# Pinning window and volume range of a droplet on a wire tip

**Statement.** A droplet covers the flat top facet of a wire of radius $R$, and its contact line lies on the right-angled edge between top and side. The line stays on the edge for

$$\theta_{\rm top}<\beta<\frac{\pi}{2}+\theta_{\rm side},$$

and the droplet volume is

$$V(\beta)=\frac{\pi R^3(1-\cos\beta)^2(2+\cos\beta)}{3\sin^3\beta}.$$

Since $V$ rises with $\beta$, the window in angle is also a window in volume, $V(\theta_{\rm top})<V<V(\pi/2+\theta_{\rm side})$.

**Conventions.** The angle $\beta$ is measured through the liquid, from the top facet to the liquid–vapour surface. The liquid–vapour tension is $\gamma$. The Young angle of facet $i$ is defined by $\gamma\cos\theta_i=\sigma_i^{SV}-\sigma_i^{SL}$, where $\sigma_i^{SV}$ and $\sigma_i^{SL}$ are the energies per area of the dry and the wetted facet.

**Premises.** The wire is a rigid circular cylinder with a sharp edge. The liquid surface is a spherical cap centred on the wire axis. Gravity, line tension and contact-angle hysteresis are left out. The angles satisfy $0<\theta_{\rm side}<\pi/2$ and $0<\theta_{\rm top}<\pi/2+\theta_{\rm side}$. The line counts as pinned if, at constant liquid volume, every small retreat over the top facet and every small advance down the side raises the free energy $F$.

## Problem 1. Volume and area of the cap

Show that a cap with base radius $R$ and edge angle $\beta$ has the height $h=R\tan(\beta/2)$, the volume $V(\beta)$ stated above, and the curved area $A=\pi(R^2+h^2)$. Show also that

$$V=\frac{\pi h(3R^2+h^2)}{6}.$$

**Solution.** The sphere has radius $r=R/\sin\beta$. Its apex lies at the height $h=r(1-\cos\beta)=R\tan(\beta/2)$ above the base. A horizontal cut at depth $u$ below the apex is a disc whose squared radius is $2ru-u^2$. Summing the discs gives

$$V=\int_0^h\pi(2ru-u^2)\,du=\pi h^2\left(r-\frac h3\right)=\frac{\pi r^3}{3}(1-\cos\beta)^2(2+\cos\beta).$$

Inserting $r=R/\sin\beta$ yields the stated $V(\beta)$. The sum over discs holds for $\beta$ below and above $\pi/2$ alike.

At the base, $u=h$ and the disc radius is $R$, so $R^2=2rh-h^2$ and $r=(R^2+h^2)/(2h)$. Putting this into $\pi h^2(r-h/3)$ gives the second form of the volume. The curved area is that of a spherical zone, $A=2\pi rh=\pi(R^2+h^2)$.

## Problem 2. Change of the liquid surface

Let the base radius $\rho$ and the volume of a cap both vary. Show that

$$dA=\frac{2}{r}\,dV+2\pi\rho\cos\beta\,d\rho .$$

**Solution.** With $\rho$ in place of $R$, Problem 1 gives

$$dV=\pi\rho h\,d\rho+\frac{\pi}{2}(\rho^2+h^2)\,dh,\qquad dA=2\pi\rho\,d\rho+2\pi h\,dh.$$

Solving the first relation for $dh$ and inserting it into the second leads to

$$dA=\frac{4h}{\rho^2+h^2}\,dV+2\pi\rho\,\frac{\rho^2-h^2}{\rho^2+h^2}\,d\rho .$$

The first coefficient equals $2/r$, because $r=(\rho^2+h^2)/(2h)$. The fraction in the second term equals $\cos\beta$, because $h/\rho=\tan(\beta/2)$ and $\cos\beta=(1-\tan^2(\beta/2))/(1+\tan^2(\beta/2))$.

## Problem 3. Lower end: retreat over the top facet

Show that the line is held against retreat for $\beta>\theta_{\rm top}$ and that it retreats for $\beta<\theta_{\rm top}$. Decide the case $\beta=\theta_{\rm top}$, and find the radius at which a retreating line comes to rest.

**Solution.** Let the line move inward to the radius $\rho=R-s$ with $s\ge0$. The wetted part of the top facet has the area $\pi\rho^2$. By the definition of the Young angle,

$$F=\gamma\left(A-\pi\rho^2\cos\theta_{\rm top}\right)+\text{const}.$$

The volume is constant, so Problem 2 with $dV=0$ gives

$$\frac{dF}{ds}=-\frac{dF}{d\rho}=2\pi\rho\gamma\left(\cos\theta_{\rm top}-\cos\beta\right).$$

The cosine falls between $0$ and $\pi$. At $s=0$ the derivative is therefore positive for $\beta>\theta_{\rm top}$ and negative for $\beta<\theta_{\rm top}$.

For the case of equality, note that $dV=0$ implies $dh/d\rho=-2\rho h/(\rho^2+h^2)<0$. As $\rho$ shrinks, $h$ grows, and so do $h/\rho$ and $\beta$. A droplet with $\beta=\theta_{\rm top}$ on the edge thus has $\beta>\theta_{\rm top}$ after any small retreat, where $dF/ds>0$. It stays on the edge.

For $\beta<\theta_{\rm top}$ the same growth of $\beta$ ends the retreat when $\beta=\theta_{\rm top}$. At fixed angle the volume scales as the cube of the base radius, so the line rests at

$$\rho=R\left(\frac{V}{V(\theta_{\rm top})}\right)^{1/3}.$$

## Problem 4. Upper end: advance down the side

Show that the line is held against an advance down the side for $\beta<\pi/2+\theta_{\rm side}$, and that it leaves the edge for $\beta\ge\pi/2+\theta_{\rm side}$.

**Solution.** Let the line sit at a small depth $z$ below the edge. The cap now stands on a circle of radius $R$ at that depth and encloses a solid cylinder of height $z$. With the liquid volume $V$ constant, the cap volume is $V+\pi R^2z$.

*Case $\beta<\pi/2$.* For small $z$ the angle of the lowered cap is still below $\pi/2$. Its surface would run inward from the line, into the solid. The move is blocked, and the line is held.

*Case $\beta\ge\pi/2$.* The top facet stays wetted, and the liquid gains the side area $2\pi Rz$. Hence

$$F=\gamma\left(A-2\pi Rz\cos\theta_{\rm side}\right)+\text{const}.$$

The base radius is constant, so Problem 2 with $d\rho=0$ gives $dA=(2/r)\,\pi R^2\,dz$. With $r=R/\sin\beta$,

$$\frac{dF}{dz}=2\pi R\gamma\left(\sin\beta-\cos\theta_{\rm side}\right).$$

Now $\sin\beta=\cos(\beta-\pi/2)$, and $\beta-\pi/2$ lies between $0$ and $\pi/2$. The derivative at $z=0$ is therefore positive for $\beta-\pi/2<\theta_{\rm side}$ and negative for $\beta-\pi/2>\theta_{\rm side}$.

For equality, the cap volume grows with $z$ at fixed base radius. By Problem 1 the height grows with it, and so does $\beta$. Above $\pi/2$ a larger $\beta$ means a smaller $\sin\beta$, so $dF/dz<0$ for small $z>0$. The line leaves the edge.

Problems 3 and 4 together prove the pinning window. They add that its lower end belongs to the pinned states and its upper end does not.

## Problem 5. From the angle window to the volume range

Show that

$$\frac{dV}{d\beta}=\frac{\pi R^3}{(1+\cos\beta)^2},$$

and that the volume range of the pinned droplet has the ends

$$V_{\min}=\frac{\pi R^3(1-\cos\theta_{\rm top})^2(2+\cos\theta_{\rm top})}{3\sin^3\theta_{\rm top}},\qquad
V_{\max}=\frac{\pi R^3(1+\sin\theta_{\rm side})^2(2-\sin\theta_{\rm side})}{3\cos^3\theta_{\rm side}} .$$

**Solution.** Put $t=\tan(\beta/2)=h/R$. Problem 1 gives $V=\pi R^3(3t+t^3)/6$, so $dV/dt=\pi R^3(1+t^2)/2$. With $dt/d\beta=(1+t^2)/2$,

$$\frac{dV}{d\beta}=\frac{\pi R^3}{4}(1+t^2)^2 .$$

Since $1+t^2=1/\cos^2(\beta/2)=2/(1+\cos\beta)$, the stated derivative follows. It is positive for $0<\beta<\pi$, so each volume belongs to one angle and the order of angles is the order of volumes.

The lower end is $V(\theta_{\rm top})$. At the upper end, $\cos(\pi/2+\theta_{\rm side})=-\sin\theta_{\rm side}$ and $\sin(\pi/2+\theta_{\rm side})=\cos\theta_{\rm side}$, which turns $V(\beta)$ into the stated $V_{\max}$. Both ends scale as $R^3$, so their ratio depends on the two Young angles and not on the wire radius.

## Problem 6. The angle of a given volume

Show that a pinned droplet of volume $V$ has the edge angle

$$\beta=2\arctan\left[2\sinh\left(\frac13\,\mathrm{arsinh}\,\frac{3V}{\pi R^3}\right)\right].$$

**Solution.** Problem 5 gives the cubic equation

$$t^3+3t=\frac{6V}{\pi R^3}.$$

Its left side rises with $t$, so there is one real root. Set $t=2\sinh y$. The identity $\sinh 3y=4\sinh^3y+3\sinh y$ turns the left side into $2\sinh3y$. Hence $\sinh 3y=3V/(\pi R^3)$. Solving for $y$ and using $\beta=2\arctan t$ gives the result.

## Problem 7. Gold–gallium droplet on a GaAs wire

A GaAs wire has the radius 20 nm. Its gold–gallium droplet is modelled with the assumed Young angles $\theta_{\rm top}$ = 60° and $\theta_{\rm side}$ = 40°, taken as independent of composition. Gold and gallium atoms are each given the assumed volume $v$ = 0.018 nm³ in the liquid, and the volumes add. The droplet holds $N_{\rm Au}$ = 4 × 10⁵ gold atoms, and this number is constant.

Find the pinning window, the volume range and the range of the gallium atomic fraction $x$. Find the edge angle at $x$ = 0.7, and the position of the line if all gallium is withdrawn while the tip keeps its shape.

**Answer.** The model droplet stays on the edge between the two outer columns of the table. The middle column is the droplet with the given gallium fraction.

| Quantity | Lower end | Given droplet | Upper end |
|---|---|---|---|
| Edge angle $\beta$ (°) | 60 | 103 | 130 |
| Volume $V$ (nm³) | 8060 | 24000 | 6.83 × 10⁴ |
| Height $h$ (nm) | 11.5 | 25.1 | 42.9 |
| Gallium fraction $x$ | 0.107 | 0.7 | 0.895 |
| Gallium atoms | 4.79 × 10⁴ | 9.33 × 10⁵ | 3.39 × 10⁶ |

**Solution.** The window follows from Problems 3 and 4: its lower end is $\theta_{\rm top}$, and its upper end is a right angle plus $\theta_{\rm side}$. Problem 5 turns these ends into $V_{\min}$ and $V_{\max}$, whose ratio is 8.47.

A droplet with gallium fraction $x$ holds $N_{\rm Au}/(1-x)$ atoms in all. Its volume and composition are therefore linked by

$$V=\frac{N_{\rm Au}\,v}{1-x},\qquad x=1-\frac{N_{\rm Au}\,v}{V}.$$

Inserting $V_{\min}$ and $V_{\max}$ in the second relation gives the two limits of $x$. The number of gallium atoms is $V/v-N_{\rm Au}$.

For the given droplet the first relation yields $V$ = 24000 nm³, which lies inside the range. Problem 6 then gives $\beta$ = 103°. This exceeds a right angle, so the droplet bulges beyond the wire while its line remains on the edge.

Without gallium the liquid volume is $N_{\rm Au}v$ = 7200 nm³, which is less than $V_{\min}$. By Problem 3 the line retreats over the top facet and rests at the radius

$$\rho=R\left(\frac{N_{\rm Au}v}{V_{\min}}\right)^{1/3},$$

which is 19.3 nm. A ring of width 0.739 nm along the edge is then dry. At the other end, a gallium fraction of 0.895 or more sends the line down the side of the wire, by Problem 4.

The plot below shows the edge angle from Problem 6 against the gallium fraction, with $R$ = 20 nm, $N_{\rm Au}$ = 4 × 10⁵ and $v$ = 0.018 nm³ held fixed. The curve runs between the two limiting angles from $x$ = 0.107 to $x$ = 0.895, and it is steeper at the gallium-rich end, where a small change in composition shifts the angle most. Outside these limits it only continues the formula, since the line does not stay on the edge there.

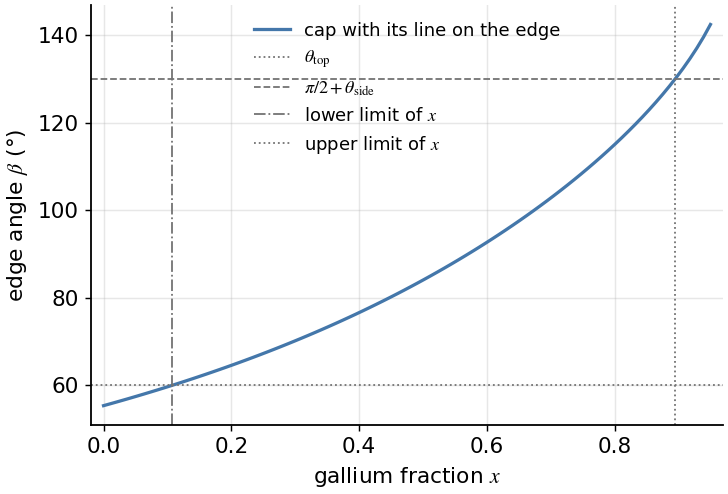

